# How to read a plane-wave cutoff diagram

A plane-wave calculation expands each electron state in waves $e^{i\mathbf q\cdot\mathbf r}$ and keeps only a finite set. Here the crystal is a two-dimensional model with an oblique lattice. Each marker is one candidate wave, and the circles are rules for keeping it. Blue dots serve the Bloch vector $\mathbf k=0$, where $\mathbf q$ is a reciprocal lattice vector $\mathbf G$; squares serve $\mathbf k=\mathbf b_1/2$, half a primitive reciprocal vector.

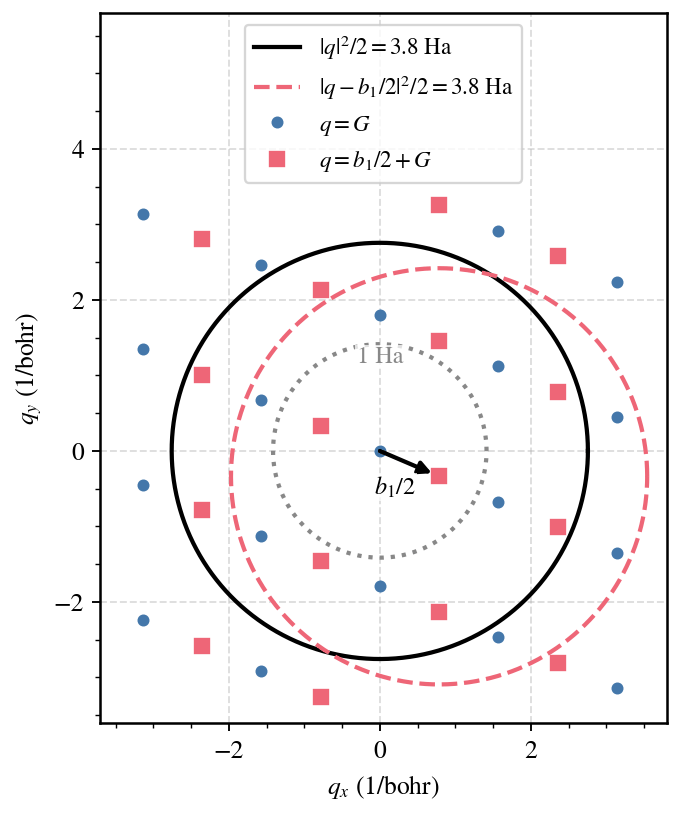

**1. Read distance as energy.** In atomic units a wave's kinetic energy is $|\mathbf q|^2/2$, measured from the origin. The cutoff $E_c$ therefore sets a radius $\sqrt{2E_c}$, about 2.76 bohr⁻¹ for the black circle. Changing $\mathbf k$ moves the markers and leaves this circle where it is.

**2. Estimate the basis size, then count.** Dots and squares together form columns about 0.79 bohr⁻¹ apart, with markers 1.8 bohr⁻¹ apart in each column. Each marker thus owns an area of about 1.42 bohr⁻², and the black circle should hold

$$\frac{\pi(2\times3.8)}{1.42}\approx17$$

waves. Count both colours inside it. The total fits, but the two $\mathbf k$ points don't share it equally.

**3. Test the rule by inversion.** The dashed circle limits $|\mathbf G|$ instead of $|\mathbf q|$, so its centre travels with $\mathbf k$. Find the squares that lie inside the black circle but outside the dashed one, then look for their partners at $-\mathbf q$. The dashed rule keeps every partner. That breaks a symmetry: $\mathbf b_1/2$ and $-\mathbf b_1/2$ differ by a reciprocal lattice vector, so they are the same Bloch vector and need the same basis.

**4. Turn up the cutoff.** Let the black circle grow. The first markers it meets are an opposite pair, one of them near $(1.6,-2.5)$ bohr⁻¹, with energy

$$\frac{1.6^2+2.5^2}{2}\approx4.4\ \text{Ha}.$$

Their colour tells you which $\mathbf k$ point gains two waves while the other gains none. Raising $E_c$ improves the basis in steps, and the steps come at different energies for different $\mathbf k$.